# How small can a pixel be before damage uses up the signal?

A static SIMS image of a PMMA resist film is recorded with $\mathrm{Bi}_3^+$ primary ions. Each pixel must supply $N$ detected ions of one molecular fragment, but every impact on intact material also destroys material that could have supplied them. The claim to be tested is that the smallest square pixel has side

$$L=\sqrt{\frac{N\sigma}{Y_d}} .$$

**Conventions.** One $\mathrm{Bi}_3^+$ cluster counts as one primary ion. The fluence $F$ is the mean number of primary ions per area. The yield $Y_d$ is the mean number of *detected* fragment ions per primary ion on the fresh surface, so emission, ionisation, transmission and detection are all included. The damage cross-section is $\sigma$. "Supplies $N$ counts" means that the mean count is $N$.

## 1. Build a pixel with two cells

Let the pixel consist of two cells, each of area $\sigma$, so that its area is $A=2\sigma$. The rules are:

- Each primary ion hits one of the two cells, with probability 1/2 each, independently of all other ions.
- A hit on an intact cell gives one detected fragment ion with probability $Y_d$ and none otherwise. Either way, the cell is then damaged.
- A hit on a damaged cell gives no fragment ion.
- Nothing renews a damaged cell.

For numbers, take an assumed $\sigma$ = 50 nm² and an assumed $Y_d$ = 0.001. All numerical results below belong to this model film. The two-cell pixel is then a square of side 10 nm.

> **Pause and predict.** The first ion gives $Y_d$ counts on average. What does the second give?

The second ion finds an intact cell with probability 1/2, so it gives $Y_d/2$. In general, a chosen cell has escaped $k$ impacts with probability $(1/2)^k$. The next ion therefore gives $Y_d/2^k$ on average.

## 2. Add up the counts

> **Pause and predict.** If the bombardment never stops, does the mean total grow without bound?

After $q$ ions the mean total is a geometric sum:

$$C_q=Y_d\sum_{k=0}^{q-1}\frac{1}{2^k}=2Y_d\left(1-\frac{1}{2^q}\right)\;\longrightarrow\;2Y_d .$$

The total is bounded. There is a shorter way to see the limit: each cell has one first hit, and that hit gives $Y_d$ counts on average. Two cells give $2Y_d$, which is 0.00200 counts here.

Dividing by the area gives

$$\frac{2Y_d}{2\sigma}=\frac{Y_d}{\sigma}.$$

The cell number has cancelled.

## 3. Recover the exponential decay

The general statement starts from a signal per primary ion that decays as $e^{-\sigma F}$. The two-cell pixel has given powers of 1/2 instead.

> **Pause and predict.** Two ions on this pixel correspond to $F=2/A=1/\sigma$. Is the surviving fraction of the signal $1/4$ or $e^{-1}$?

It depends on what is held fixed. If exactly two ions arrive, the fraction is 1/4. If ions arrive at random with a *mean* of two, the number $k$ follows a Poisson distribution. For a mean $\mu=FA=2\sigma F$, averaging over $k$ gives

$$\sum_{k=0}^{\infty}e^{-\mu}\frac{\mu^k}{k!}\,\frac{1}{2^k}=e^{-\mu}e^{\mu/2}=e^{-\mu/2}=e^{-\sigma F}.$$

| Ions on the pixel | $\sigma F$ | Fraction, number fixed | Fraction, Poisson arrivals |
|---|---|---|---|
| 1 | 1/2 | 1/2 | 0.607 |
| 2 | 1 | 1/4 | 0.368 |
| 4 | 2 | 1/16 | 0.135 |

With Poisson arrivals, two cells reproduce the exponential law at every fluence.

## 4. Compare with the general statement

Now start from the decay law alone, without cells. The signal per primary ion is $Y(F)=Y_d e^{-\sigma F}$. An increment $dF$ brings $dF$ ions per area, so the counts per area are

$$\frac{C(F)}{A}=\int_0^F Y_d e^{-\sigma F'}\,dF'=\frac{Y_d}{\sigma}\left(1-e^{-\sigma F}\right).$$

> **Pause and predict.** What does the two-cell model give when $C_q$ is averaged over Poisson arrivals?

The average of $1/2^q$ is $e^{-\sigma F}$, as in section 3. Hence

$$\frac{\langle C_q\rangle}{2\sigma}=\frac{2Y_d\left(1-e^{-\sigma F}\right)}{2\sigma}=\frac{Y_d}{\sigma}\left(1-e^{-\sigma F}\right).$$

The two expressions agree at every fluence, and both tend to $Y_d/\sigma$ at complete consumption.

## 5. Turn counts into a pixel size

A square pixel of side $\ell$ supplies $\ell^2Y_d(1-e^{-\sigma F})/\sigma$ counts. The bracket stays below 1 at any finite preset fluence and tends to 1 as $F\to\infty$. The lower limit of the side therefore follows from

$$L^2\frac{Y_d}{\sigma}=N\quad\Rightarrow\quad L=\sqrt{\frac{N\sigma}{Y_d}} .$$

Check this on the small model. Its mean total is $N=2Y_d$, so the formula gives $L=\sqrt{2\sigma}$, the side from which the model was built.

For a useful image, require $N$ = 100 counts per pixel. With the same assumed $\sigma$ and $Y_d$, the limit is

$L$ = 2236 nm.

In the language of cells, this pixel contains $n=N/Y_d$ = 1.00 × 10⁵ cells. The first-hit argument applies unchanged: $n$ cells give $nY_d=N$ counts from an area $n\sigma$.

> **Pause and predict.** Does every fully consumed pixel of this size give exactly $N$ counts?

No. Each cell independently gives one count with probability $Y_d$, so the total is binomial with variance $nY_d(1-Y_d)=N(1-Y_d)$. The relative standard deviation is $\sqrt{(1-Y_d)/N}$, or 9.99 percent here.

## 6. Stop at a static fluence

Complete consumption sets the lower limit. Suppose instead that the measurement stops at a chosen fluence $F_s$ = 10¹² cm⁻². Keeping the bracket from section 4 gives

$$L_s=\sqrt{\frac{N\sigma}{Y_d\left(1-e^{-\sigma F_s}\right)}} .$$

Here $\sigma F_s$ = 0.500, the fraction of the available counts collected is 0.393, and the side becomes $L_s$ = 3565 nm. The gentler measurement needs the larger pixel.

The required side falls steeply at low fluence, then levels off towards the damage limit $L$, so that bombarding further gains little. The curve shows $L_s$ against the preset fluence $F_s$ for $N$ = 100 counts, with $\sigma$ = 50 nm² and $Y_d$ = 0.001 held fixed. At the fluence chosen above, marked by the vertical line, the side is still clearly above the limit.

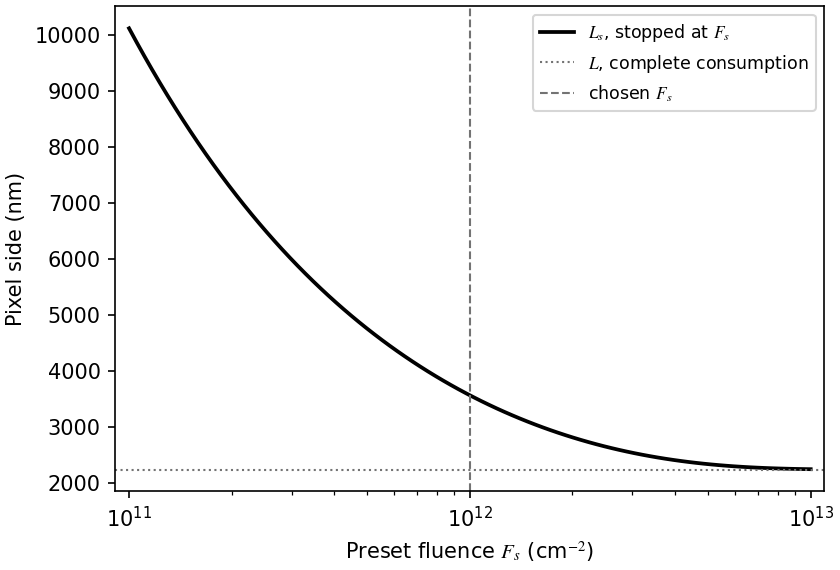

## 7. Try it yourself

**Problem 1.** You want to halve $L$ at fixed $N$. By what factor must $Y_d/\sigma$ change?

*Answer.* Since $L^2=N/(Y_d/\sigma)$, the ratio must become four times larger. Doubling $Y_d$ while also doubling $\sigma$ gains nothing.

**Problem 2.** At what fluence has the model film given half of its available counts, and how large must the pixel then be?

*Answer.* Setting $1-e^{-\sigma F}=1/2$ gives $F=\ln 2/\sigma$ = 1.39 × 10¹² cm⁻². The side is $\sqrt{2}\,L$ = 3162 nm.

**Result.** For independent, uniformly distributed impacts, exponential loss of the signal and no renewal of the surface, the available counts per area are $Y_d/\sigma$, and the damage-limited pixel side is $\sqrt{N\sigma/Y_d}$.